# Strong-coupling coefficients from a divergent weak-coupling series

I study the ground-state energy $E(\omega^2,g)$ of

$$H=\tfrac12p^2+\tfrac12\omega^2r^2+g\,r^4,\qquad g>0,$$

in $D=1$ or $D=3$ dimensions, with $\hbar$ and the mass equal to 1 until the last problem. I work with even functions for $D=1$ and with s waves for $D=3$. Fractional powers take their principal values.

## Problem 1. Scaling and the strong-coupling series

*Reduce $E$ to a function of one variable, and show that its expansion in $\omega^2$ has a radius of convergence $R$ with $0<R<\infty$.*

**Solution.** The Symanzik scaling $r=g^{-1/6}x$ gives $H=g^{1/3}h(z)$, where

$$h(z)=\tfrac12p_x^2+\tfrac12zx^2+x^4,\qquad z=\omega^2/g^{2/3}.$$

I call the lowest eigenvalue $F(z)$, so that

$$E=g^{1/3}F(z)=g^{1/3}\sum_{n\ge0}b_n\left(\frac{\omega^2}{g^{2/3}}\right)^n.\tag{1}$$

Let $\varepsilon_0<\varepsilon_1<\dots$ be the eigenvalues of $h(0)$. The kinetic energy is nonnegative, so $\|x^2\psi\|^2\le\langle\psi|h(0)|\psi\rangle$, and therefore

$$\|x^2(h(0)-\mu)^{-1}\|\le\max_j\frac{\sqrt{\varepsilon_j}}{|\varepsilon_j-\mu|}.$$

I put $\mu$ on the circle of radius $\sqrt{\varepsilon_0}(\sqrt{\varepsilon_1}-\sqrt{\varepsilon_0})$ about $\varepsilon_0$. The terms $j=0$ and $j=1$ are then at most $1/(\sqrt{\varepsilon_1}-\sqrt{\varepsilon_0})$, and the higher terms are smaller. The Neumann series for the resolvent of $h(z)$ converges on this circle when $|z|/2$ times that bound is below 1. By the Kato–Rellich theorem the enclosed simple eigenvalue is analytic there:

$$R\ge R_0=2(\sqrt{\varepsilon_1}-\sqrt{\varepsilon_0}).\tag{2}$$

Now suppose that $F$ were entire. The eigenvalues are the zeros of a spectral determinant that is entire in $z$ and in the energy, so $F(z)$ would remain an eigenvalue for all complex $z$. The expectation value of $h(z)$ in its normalized eigenfunction gives $\operatorname{Im}F=\tfrac12\langle x^2\rangle\operatorname{Im}z$. An entire function that is real on the real axis and maps the upper half-plane into itself is linear, by the Herglotz representation. But $b_2$ is the second-order shift of a ground state and is strictly negative. Hence $R$ is finite.

## Problem 2. The weak-coupling coefficients

*Find a recursion for the expansion of $E$ in powers of $g$.*

**Solution.** For $\omega>0$ I write $E=\omega f(u)$ with $u=g/\omega^3=z^{-3/2}$. The formal series $f\sim\sum_ka_ku^k$, with $a_0=D/2$, is equivalent to

$$F(z)\sim\sum_{k\ge0}a_kz^{\nu_k},\qquad \nu_k=\frac{1-3k}{2}.\tag{3}$$

At $\omega=1$ I insert

$$\psi=e^{-r^2/2}\sum_{k\ge0}u^k\sum_{j=0}^{2k}A_{k,j}\,r^{2j},$$

with $A_{0,0}=1$, $A_{k,0}=0$ for $k\ge1$, and $A_{k,j}=0$ outside the range of the sums. With the Gaussian factored out, the harmonic Hamiltonian minus $D/2$ sends $r^{2j}$ to $2j\,r^{2j}-j(2j+D-2)\,r^{2j-2}$. Comparing powers gives, for $j\ge1$ and for $j=0$ respectively,

$$2jA_{k,j}=(j+1)(2j+D)A_{k,j+1}-A_{k-1,j-2}+\sum_{m=1}^{k-1}a_mA_{k-m,j},\qquad a_k=-DA_{k,1}.\tag{4}$$

At each order I descend from $j=2k$ to $j=1$. The first order gives $A_{1,2}=-1/4$, $A_{1,1}=-(D+2)/4$ and $a_1=D(D+2)/4$. For $D=3$ the coefficients $a_1,a_2,a_3$ are 3.75, −20.625 and 244.6875.

## Problem 3. Their growth

*Find $a_k$ at large $k$.*

**Solution.** I take two known results as premises.

**(A)** Loeffel–Martin–Simon analyticity: $f(u)$ is analytic in the plane cut along the negative axis, so $F$ is analytic for $|\arg z|<2\pi/3$. I take the boundary values on the cut to be smooth, and the series for $f$ and its derivatives to be asymptotic uniformly up to the cut.

**(B)** The Bender–Wu tunnelling formula, which I take to be differentiable in $v$:

$$\rho(v)\equiv\operatorname{Im}f(-v+i0)\simeq\frac{(2/v)^{D/2}}{\Gamma(D/2)}\,e^{-1/(3v)},\qquad v\to0^+.$$

By (1), $f$ grows like $|u|^{1/3}$, so Cauchy's formula with one subtraction gives

$$f(u)=\frac D2+\frac u\pi\int_0^\infty\frac{\rho(v)\,dv}{v(v+u)},\qquad a_k=\frac{(-1)^{k+1}}{\pi}\int_0^\infty\frac{\rho(v)\,dv}{v^{k+1}}\quad(k\ge1).$$

At large $k$ the integral concentrates near $v=1/(3k)$, where (B) applies. With $1/(3v)$ as variable it becomes a gamma function:

$$a_k\simeq(-1)^{k+1}\frac{6^{D/2}}{\pi\,\Gamma(D/2)}\,3^k\,\Gamma\!\left(k+\frac D2\right).\tag{5}$$

For $D=1$ this is $(-1)^{k+1}\sqrt{6/\pi^3}\,3^k\,\Gamma(k+\tfrac12)$. For $D=3$ it is $(-1)^{k+1}12\sqrt{6/\pi^3}\,3^k\,\Gamma(k+\tfrac32)$. In both cases $|a_{k+1}/a_k|$ grows like $3k$, and the series diverges for every $u\ne0$.

For $D=3$ the ratio $q_k$ of the coefficient from (4) to the form (5) is 0.479 at $k=10$ and 0.744 at $k=20$. The combination $q_{20}^{20}/q_{19}^{19}$, which cancels a term proportional to $1/k$ in $\ln q_k$, equals 1.07.

## Problem 4. The variational re-expansion

*Introduce a trial frequency $\Omega$ and express the order-$N$ value of $b_n$ through $a_0,\dots,a_N$.*

**Solution.** I define

$$H_\delta=\tfrac12p^2+\tfrac12\left[\Omega^2+\delta(\omega^2-\Omega^2)\right]r^2+\delta\,g\,r^4,$$

which is harmonic at $\delta=0$ and equals $H$ at $\delta=1$. The order-$N$ approximation is its energy expanded through $\delta^N$ and evaluated at $\delta=1$. I choose $\Omega$ independent of $\omega$ and put $s=\Omega^3/g$. By (1) the energy of $H_\delta$ is

$$g^{1/3}\delta^{1/3}F(\zeta+z\delta^{1/3}),\qquad\zeta=s^{2/3}(1-\delta)\,\delta^{-2/3}.$$

The coefficient of $g^{1/3}z^n$ is

$$G_n(\delta)=\frac{\delta^{(1+n)/3}}{n!}F^{(n)}(\zeta),\qquad G_n(1)=b_n.\tag{6}$$

Small $\delta$ means large $\zeta$, so I may insert (3):

$$G_n(\delta)\sim s^{(1-2n)/3}\sum_k\frac{a_k}{s^k}\binom{\nu_k}{n}\delta^{k+n}(1-\delta)^{\nu_k-n}.$$

In term $k$ I keep the powers of $\delta$ in the last factor up to $J=N-n-k$. The identity $\sum_{j=0}^J(-1)^j\binom{\alpha}{j}=\binom{J-\alpha}{J}$ with $\alpha=\nu_k-n$ then gives

$$b_n^{(N)}=s^{(1-2n)/3}\sum_{k=0}^{N-n}\frac{a_k}{s^k}\binom{\nu_k}{n}\binom{N+(k-1)/2}{N-n-k}.\tag{7}$$

This finite sum contains the weak-coupling coefficients and one free number, $s$.

## Problem 5. The remainder as a contour integral

*Find a region of the $\delta$ plane in which $G_n$ is analytic, and represent $b_n-b_n^{(N)}$ on its boundary.*

**Solution.** On the edges $\arg\zeta=\pm2\pi/3$ of the sector in (A), $\zeta^3$ is positive. With $t=\zeta^3/s^2$ their images obey

$$(1-\delta)^3=t\,\delta^2,\qquad t>0.$$

This cubic has one root $\delta_0$ in $(0,1)$, which belongs to positive $\zeta$ and decreases as $t$ grows. The product of the three roots is 1. For $0<t<27/4$ the other two are complex conjugates, so

$$|\delta|^2=1/\delta_0>1.\tag{8}$$

They trace two arcs that leave $\delta=1$, move steadily away from the origin, and meet at $\delta=-2$ when $t=27/4$. For larger $t$ one root runs from $-2$ to $0$. Thus $G_n$ is analytic between the arcs, apart from a slit along $[-2,0]$. By Problem 1 it is also analytic near $\delta=1$, where $|\zeta|<R$.

I fix $R'<R$ and take $s$ large. My counterclockwise contour $\gamma$ consists of the two lips of the slit, the two arcs, and a detour that passes to the right of $\delta=1$ along $|\zeta|=R'$, $|\arg\zeta|\ge2\pi/3$.

Cauchy's formula gives $G_n(1)$ with the kernel $1/(\delta-1)$ and the coefficient of $\delta^m$ with the kernel $\delta^{-m-1}$. The latter integrals converge at the origin, because the two lips combine into a discontinuity that vanishes faster than any power, by (B). Since

$$\frac1{\delta-1}-\sum_{m=0}^N\delta^{-m-1}=\frac{\delta^{-N-1}}{\delta-1},$$

the remainder is

$$b_n-b_n^{(N)}=\frac1{2\pi i}\oint_\gamma\frac{G_n(\delta)\,d\delta}{\delta^{N+1}(\delta-1)}.\tag{9}$$

## Problem 6. Choosing the trial frequency

*Set $\Omega_N^3=cNg$, that is, $s=cN$. Find a condition on $c$ under which (9) tends to zero, and bound the rate.*

**Solution.** I begin with the slit. There $\delta=-y$, and the effective coupling $\zeta^{-3/2}$ equals $-v$ with $v=y/[s(1+y)^{3/2}]$. For $n=0$ I have $G_0=s^{1/3}(1-\delta)^{1/2}f(\zeta^{-3/2})$, and the slit contributes

$$S_N=(-1)^N\frac{s^{1/3}}{\pi}\int_0^2\frac{\rho(v)\,dy}{y^{N+1}\sqrt{1+y}}.\tag{10}$$

For $n>0$ the derivatives of $\rho$ add powers of $s$ and $1/y$. On the whole slit $v\le2/(3^{3/2}s)$, so (B) applies at large $N$. Apart from such powers the integrand is $e^{-N\phi(y)}$, with

$$\phi(y)=\ln y+\frac{c\,(1+y)^{3/2}}{3y}.$$

This function is positive for $y\ge1$ and diverges to $+\infty$ as $y\to0$. It is positive on the whole slit if

$$c>c_*=\max_{0<y<1}\frac{3y\ln(1/y)}{(1+y)^{3/2}}.\tag{11}$$

The maximum lies at $y$ = 0.243 and gives $c_*$ = 0.74419. Under (11) the slit, which carries the factorial growth (5), contributes an amount that falls exponentially in $N$.

Next I take the detour. With $\delta=e^L$,

$$\zeta/s^{2/3}=e^{-2L/3}-e^{L/3}=-L+L^2/6+\dots,$$

so for bounded $\zeta$

$$\delta^{-N}=\exp\left[\tau\zeta+O(N^{-1/3})\right],\qquad\tau=\frac{N}{s^{2/3}}=\frac{N^{1/3}}{c^{2/3}}.\tag{12}$$

On the detour $\operatorname{Re}\zeta\le-R'/2$, so $|\delta^{-N}|$ is at most a constant times $e^{-\tau R'/2}$. By (8), $|\delta|$ increases along the arcs, and the same bound holds on them. The other factors in (9) are bounded there by powers of $N$, because $F^{(n)}$ grows no faster than $|\zeta|^{1/2}$ and $|\delta-1|$ is at least of order $s^{-2/3}$.

Since $R'$ may be taken as close to $R$ as I wish, premises (A) and (B) and condition (11) give, for fixed $n$ and large $N$,

$$\left|b_n^{(N)}-b_n\right|\le K\,e^{-CN^{1/3}}\qquad\text{for every }C<\frac{R}{2c^{2/3}},\tag{13}$$

with $K$ independent of $N$. The two estimates explain the choice $\Omega_N^3\propto N$: the slit estimate needs $s/N$ above $c_*$, while the exponent $\tau$ decreases when $s$ is raised.

## Problem 7. The oscillation of the error

*Find the leading form of the error when the singularities of $F$ that lie farthest to the right are a pair of square-root branch points.*

**Solution.** I state this as a third premise.

**(C)** $F$ has square-root branch points at $z_s$ and $\bar z_s$, with $\operatorname{Im}z_s>0$. For some $\eta>0$ it continues analytically to $\operatorname{Re}\zeta\ge\operatorname{Re}z_s-\eta$, apart from horizontal cuts running left from these points.

I push the detour to the line $\operatorname{Re}\zeta=\operatorname{Re}z_s-\eta$. By (12), this line and the remaining arcs are suppressed by $e^{-\eta\tau}$, up to powers of $N$, relative to the two loops left around the cuts. On the loops $\delta\to1$ and $d\delta/(\delta-1)\to d\zeta/\zeta$ as $N\to\infty$, so each contributes

$$\frac1{2\pi i\,n!}\int F^{(n)}(\zeta)\,e^{\tau\zeta}\,\frac{d\zeta}{\zeta}.$$

Near $z_s$ the singular part of $F^{(n)}$ is proportional to $(\zeta-z_s)^{1/2-n}$. Hankel's integral turns it into a constant times $\tau^{n-3/2}e^{\tau z_s}$. Adding the complex conjugate, I obtain for $c>c_*$

$$b_n^{(N)}-b_n=B_nN^{(2n-3)/6}\,e^{-C_sN^{1/3}}\left[\cos\left(C'N^{1/3}+\theta_n\right)+o(1)\right],\tag{14}$$

$$C_s=-\frac{\operatorname{Re}z_s}{c^{2/3}},\qquad C'=\frac{\operatorname{Im}z_s}{c^{2/3}},$$

where $B_n$ and $\theta_n$ are constants. The point $z_s$ lies outside the sector of (A) and outside the open disc of radius $R$. Hence $\operatorname{Re}z_s\le-R/2$, in agreement with (13). The zeros of the cosine are spaced by $\pi/C'$ in $N^{1/3}$, whereas the slit term (10) changes sign at every order.

## Problem 8. The coefficients in three dimensions

*Evaluate (7) for $D=3$ on both sides of the threshold (11), and compare with a diagonalization.*

**Solution.** I use the lowest 24 s states of an oscillator of frequency 4, labelled $j=0,1,\dots$. In this basis $x^2$ has diagonal elements $(2j+\tfrac32)/4$ and neighbouring elements $-\sqrt{(j+1)(j+\tfrac32)}/4$, and I represent $x^4$ by the square of that matrix. Diagonalizing $h(0)$ gives $\varepsilon_0=b_0$ = 2.39364402 and $\varepsilon_1$ = 7.33573. The bound (2) is then $R_0$ = 2.32.

Equations (4) and (7) give these values of $b_0-b_0^{(N)}$:

| $N$ | $c$ = 0.5 | $c$ = 2 |
|---|---|---|
| 1 | −4.2 | −0.91 |
| 2 | 15 | 0.57 |
| 5 | −500 | −0.032 |
| 10 | 3.7 × 10⁴ | 2.0 × 10⁻⁵ |
| 15 | −1.1 × 10⁶ | −6.8 × 10⁻⁹ |
| 20 | 2.5 × 10⁷ | −8.1 × 10⁻⁹ |

Below the threshold the error grows from $N=10$ to $N=20$. At $N=20$ it is 0.80 times the slit term (10) evaluated with the leading form of (B).

Above the threshold the same evaluation gives $S_{20}$ = 1.8 × 10⁻¹². The error in the table is more than ten times larger, so at this order it comes mainly from the arcs and the detour.

I compare the error $|b_0-b_0^{(N)}|$ for $D=3$ (points) with the slit term $|S_N|$ from (10) and the leading form of (B) (curves), order by order on both sides of $c_*$ = 0.744. For $c$ = 0.5 the error grows exponentially along with the slit term. For $c$ = 2 it first falls with the slit term, but at the highest orders it stays well above it, where the arcs and the detour take over.

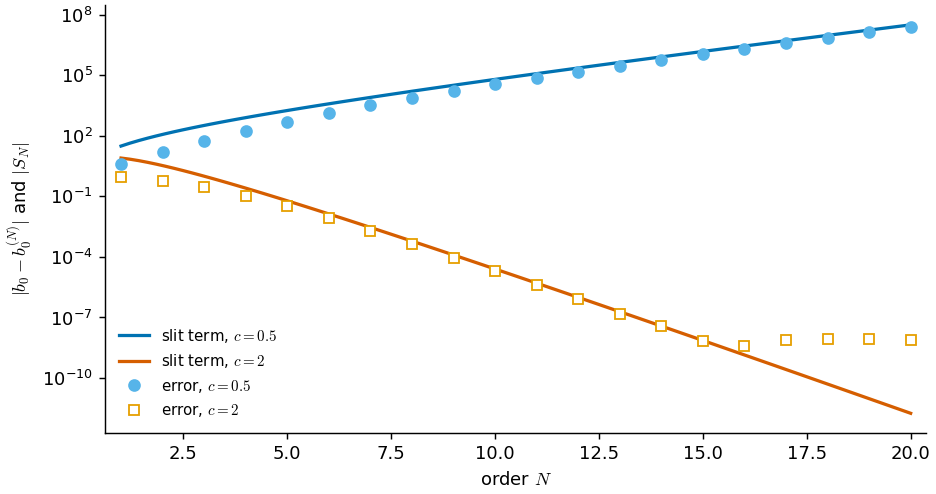

With $c$ = 2 and $N=20$ I find:

| $n$ | $b_n^{(20)}$ |
|---|---|
| 0 | 2.393644 |
| 1 | 0.35780 |
| 2 | −0.01437 |
| 3 | 8.65 × 10⁻⁴ |

## Problem 9. A filler atom in a cage of CoSb₃

*Model a filler atom in a skutterudite cage as a particle in a three-dimensional quartic well. Find its ground-state energy and its root-mean-square displacement.*

**Solution.** I assume a rigid, isotropic cage holding one atom, with no coupling to other fillers:

$$H=\frac{p^2}{2M}+\tfrac12\kappa r^2+\lambda r^4.$$

I take $M$ = 173 amu for an ytterbium atom. The quartic constant $\lambda$ = 2 eV/Å⁴ is an assumed parameter. So is the stiffness, for which I take $\kappa=-\kappa_0$, $0$ and $\kappa_0$ with $\kappa_0$ = 0.05 eV/Å². The results are those of this model, not of the material.

The scaling of Problem 1 now has the length unit, energy unit and variable

$$\ell=\left(\frac{\hbar^2}{M\lambda}\right)^{1/6},\qquad U=\lambda\ell^4=\frac{\hbar^2}{M\ell^2},\qquad z=\frac{\kappa\ell^2}{U}.$$

They give $\ell$ = 0.151 Å, $U$ = 1.05 meV and, at $\kappa=\kappa_0$, $z$ = 1.09.

For $\kappa=\kappa_0$ the weak-coupling parameter is $u$ = 0.879. The series (3), cut after second order, gives −12.3 meV, a negative energy for a positive Hamiltonian. For $\kappa\le0$ there is no positive $\omega$ about which to expand.

All three stiffnesses satisfy $|z|<R_0$, so the series (1) converges for each. The Hellmann–Feynman theorem, $\langle r^2\rangle=2\,\partial E/\partial\kappa$, supplies the displacement:

$$E=U\sum_nb_nz^n,\qquad\langle r^2\rangle=2\ell^2\sum_{n\ge1}n\,b_nz^{n-1}.$$

I keep $n\le3$ with the coefficients of Problem 8, and measure energies from the potential at the cage centre. For comparison I diagonalize $H$ in the lowest 24 s states of an oscillator of length 0.08 Å.

| $\kappa$ | $E$ from the series (meV) | $E$ by diagonalization (meV) | $\sqrt{\langle r^2\rangle}$ (Å) |
|---|---|---|---|
| $-\kappa_0$ | 2.0909 | 2.0909 | 0.134 |
| $0$ | 2.5206 | 2.5206 | 0.128 |
| $\kappa_0$ | 2.9143 | 2.9142 | 0.123 |

The largest relative difference between the two energy columns is 3.8 × 10⁻⁵. The coefficients $a_0,\dots,a_{20}$ of the divergent series, re-expanded with $\Omega_N^3=cNg$, thus give the ground state of the model cage for a centred well, for a purely quartic well with $E=b_0(\hbar^4\lambda/M^2)^{1/3}$, and for a well whose minimum lies on a sphere around the centre.